# Hydrogen on a cubic site: the product-state assumption

A hydrogen atom of mass $m$ sits at the centre of an octahedron of nickel atoms in a model of NiH. The host is frozen, each hydrogen moves independently of the others, and the site has full cubic symmetry. Up to fourth order the potential is then

$$V=\tfrac12 m\omega^2(x^2+y^2+z^2)+c_4(x^4+y^4+z^4)+c_{22}(x^2y^2+y^2z^2+z^2x^2).$$

To first order in $c_4$ and $c_{22}$, the product state $|n_xn_yn_z\rangle$ of three harmonic oscillators has the mean energy

$$E_{\rm diag}=\hbar\omega\left(N+\tfrac32\right)+b\sum_i\left(n_i^2+n_i+\tfrac12\right)+g\sum_{i<j}(2n_i+1)(2n_j+1),$$

$$N=n_x+n_y+n_z,\qquad b=\frac{3c_4\hbar^2}{2m^2\omega^2},\qquad g=\frac{c_{22}\hbar^2}{4m^2\omega^2}.$$

The assumption examined here is that this mean energy is also the energy level. The comments below treat $c_4$ and $c_{22}$ to first order, except where a full diagonalisation is named.

## Beside "up to fourth order"

The reflection $x\to-x$ is a symmetry of the site, and so are its counterparts for $y$ and $z$. They remove every odd power of a coordinate, so no cubic term survives. The operations that permute the axes make the three quartic coefficients equal, and likewise the three mixed ones. Two constants remain.

## Beside "the mean energy"

For one axis, the ladder operators give

$$\langle n|x^2|n\rangle=\frac{\hbar}{2m\omega}(2n+1),\qquad \langle n|x^4|n\rangle=\frac{3\hbar^2}{2m^2\omega^2}\left(n^2+n+\tfrac12\right).$$

The second expression times $c_4$ gives the $b$ term. The product of two factors of the first kind, times $c_{22}$, gives the $g$ term. Up to this point no assumption about levels has been made: $E_{\rm diag}$ is a correct diagonal matrix element.

## Beside "hence the level": where the assumption enters

A diagonal element is a first-order energy if the perturbation does not connect the state to another state of the same unperturbed energy. On a cubic site all product states with the same $N$ share one harmonic energy. Within such a shell, first-order energies are the eigenvalues of the perturbation matrix, and its off-diagonal elements have to be inspected.

The term $x^4$ changes one quantum number and leaves the others alone, so inside a shell it is diagonal. The term $x^2y^2$ can move two quanta from one axis to another, which keeps $N$ fixed. With

$$\langle n+2|x^2|n\rangle=\frac{\hbar}{2m\omega}\sqrt{(n+1)(n+2)}$$

the element for a transfer from $y$ to $x$ is

$$\langle n_x+2,\,n_y-2|\,c_{22}x^2y^2\,|n_x,n_y\rangle=g\sqrt{(n_x+1)(n_x+2)\,n_y(n_y-1)}.$$

It carries the same constant $g$ as the diagonal term. The assumption therefore discards a quantity of the order that the formula claims to keep.

## Beside "for all $n$": which levels are safe

A transfer needs an axis with at least two quanta to give, and it leaves the receiving axis with at least two. States in which every $n_i$ is 0 or 1 can neither give nor receive. For them $E_{\rm diag}$ is the first-order level. This covers the ground state, the three fundamentals such as $|100\rangle$, the three combinations such as $|110\rangle$, and $|111\rangle$.

Any state with some $n_i\ge2$ has a partner in its shell, and for $c_{22}\ne0$ it is coupled to that partner. The first case is the set $|200\rangle$, $|020\rangle$, $|002\rangle$.

## Beside "the first overtone": the correction

Each pair in this set is coupled by $g\sqrt{1\cdot2\cdot2\cdot1}=2g$. Relative to the common diagonal energy, the matrix to be diagonalised is

$$\begin{pmatrix}0&2g&2g\\2g&0&2g\\2g&2g&0\end{pmatrix}.$$

The vector $(1,1,1)/\sqrt3$ has eigenvalue $4g$. Every vector whose components sum to zero has eigenvalue $-2g$, and there are two independent ones. The threefold level of the diagonal formula thus splits into

- a single level $A_{1g}$, shifted by $+4g$;
- a double level $E_g$, shifted by $-2g$.

The shifts, weighted by degeneracy, add to zero. The diagonal formula gives the mean of the three levels, and for $g\neq0$ none of the levels themselves.

The combinations $|110\rangle$, $|101\rangle$, $|011\rangle$ form the triple level $T_{2g}$ and stay where $E_{\rm diag}$ puts them. Measured from the ground state, the first-order excitation energies of the $N=2$ shell are

$$A_{1g}:\;2\hbar\omega+6b+12g,\qquad E_g:\;2\hbar\omega+6b+6g,\qquad T_{2g}:\;2\hbar\omega+4b+12g.$$

## Beside "is the mixing real?": a test by rotation

Set $c_{22}=2c_4$. The quartic part becomes $c_4(x^2+y^2+z^2)^2$, the well is spherical, and $b=3g$. A rotation by one eighth of a turn about $z$ carries $|110\rangle$, up to a sign, into $(|200\rangle-|020\rangle)/\sqrt2$. These two states must have equal energy.

The diagonal formula puts $|200\rangle$ above $|110\rangle$ by $2b-4g=2g$, which contradicts the symmetry. With the mixing included, the gap between $E_g$ and $T_{2g}$ is $2b-6g=0$, as required.

## Beside "the product states are a natural basis": when they would do

Let two product states have diagonal energies a distance $D>0$ apart, with coupling $2g$ and no third state involved. The coupling pushes each of them outward by

$$\sqrt{\tfrac14D^2+4g^2}-\tfrac12D .$$

For $D\gg|g|$ this tends to $4g^2/D$, which is of second order in $g$. For $D=0$ it is $2|g|$, of first order. Unequal frequencies along the axes can supply a finite $D$. Cubic symmetry sets it to zero, and that is why the assumption fails here.

## Beside "how large?": numbers for the NiH model

The parameters are assumed: $\hbar\omega=$ 90 meV for the light isotope, $c_4=$ 0.3 eV/Å⁴ and $c_{22}=$ 1 eV/Å⁴. The masses are 1.008 amu for H and 2.014 amu for D. The results belong to this model.

The formulas give $b=$ 0.955 meV and $g=$ 0.531 meV. The neglected mixing raises $A_{1g}$ by 2.12 meV and lowers $E_g$ by 1.06 meV, so the overtone splits by $6g=$ 3.18 meV.

The interval to compare with is the one between the overtone and the combination level. The diagonal formula gives $2b-4g=$ −0.212 meV, which places all three overtone states below $T_{2g}$. With mixing, $A_{1g}$ lies above $T_{2g}$ by $2b=$ 1.91 meV, and $E_g$ lies below it by $6g-2b=$ 1.27 meV. Both shifts exceed the magnitude of the interval they correct, and for $A_{1g}$ the order of the levels is reversed.

Where do the overtone levels lie relative to $T_{2g}$ as the mixed quartic term grows? The plot shows their first-order energies for H against $c_{22}$, with $\hbar\omega=$ 90 meV and $c_4=$ 0.3 eV/Å⁴ held fixed, together with the single energy of the diagonal formula. $A_{1g}$ keeps its distance above $T_{2g}$ and $E_g$ crosses it at the spherical well, $c_{22}=2c_4$, whereas the diagonal formula lets all three overtone states cross together, and only at $c_{22}=3c_4$.

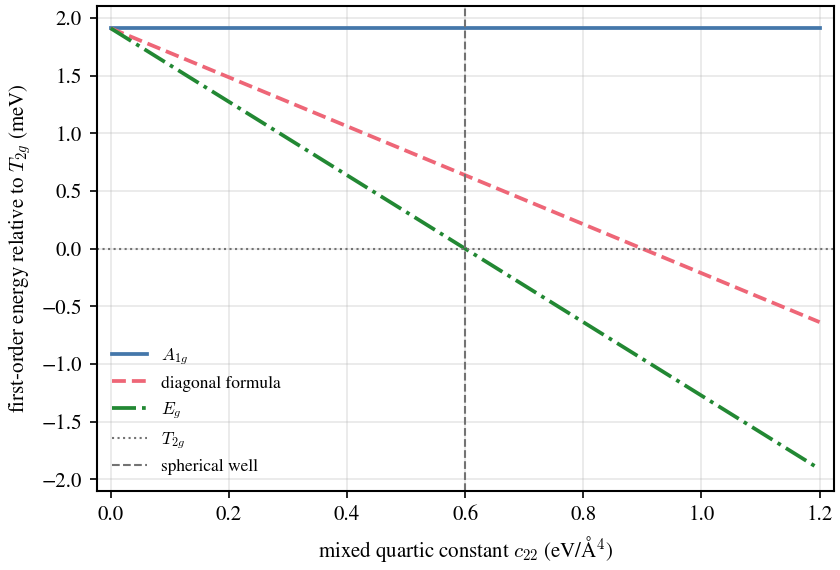

## Beside "the isotope ratio exceeds the harmonic one"

Both isotopes move in the same potential, so $m\omega^2$ is common to them. Then $\omega\propto m^{-1/2}$, while $b$ and $g$ are proportional to $1/m$. Write $s=m_{\rm D}/m_{\rm H}$. An excitation with harmonic part $W$ and anharmonic part $\Delta$ for H has the H/D ratio

$$R=\frac{W+\Delta}{W/\sqrt s+\Delta/s}=\sqrt s\;\frac{1+\varepsilon}{1+\varepsilon/\sqrt s},\qquad \varepsilon=\frac{\Delta}{W}.$$

For $s>1$ and $\varepsilon\ge0$ this rises with $\varepsilon$ and starts from $\sqrt s$. A well that stiffens, in the sense $\Delta>0$, therefore gives $R>\sqrt s$. Here $\sqrt s=$ 1.414; setting $s=2$ would turn it into $\sqrt2$.

The mixing enters through $\Delta$. It leaves the fundamental untouched and gives the overtone components different ratios:

| Excitation from the ground state | $\Delta$ | H (meV) | D (meV) | H/D |
|---|---|---|---|---|
| fundamental | $2b+4g$ | 94.03 | 65.69 | 1.431 |
| overtone, diagonal formula | $6b+8g$ | 190.0 | 132.3 | 1.436 |
| $A_{1g}$ | $6b+12g$ | 192.1 | 133.4 | 1.440 |
| $E_g$ | $6b+6g$ | 188.9 | 131.8 | 1.433 |
| $T_{2g}$ | $4b+12g$ | 190.2 | 132.4 | 1.436 |

In the splitting between $A_{1g}$ and $E_g$ the harmonic part cancels. What remains is $6g$, so its H/D ratio is $s=$ 1.998, the full mass ratio. The diagonal formula has no such splitting and misses this signature of the quartic coupling.

## Beside "to first order": what the mixing leaves over

The splitting can be checked without an expansion in $c_4$ and $c_{22}$. The potential is even in each coordinate, so $A_{1g}$ and $E_g$ lie in the sector where all three $n_i$ are even. The Hamiltonian is set up there with even $n_i$ up to 8 on each axis, and the matrix of $x^4$ is taken as the square of the truncated matrix of $x^2$.

Its eigenvalues give a splitting of 2.80 meV for H, against $6g=$ 3.18 meV. Stopping at $n_i=6$ changes the splitting by less than one percent. The difference from $6g$, 12 % of the first-order value, comes from higher orders in the quartic constants. When both constants are reduced by a common factor, the splitting approaches $6g$.

The repaired rule is short. For states with every $n_i$ equal to 0 or 1, use $E_{\rm diag}$. For any other state with $c_{22}\ne0$, diagonalise the quartic term within the shell before naming a level.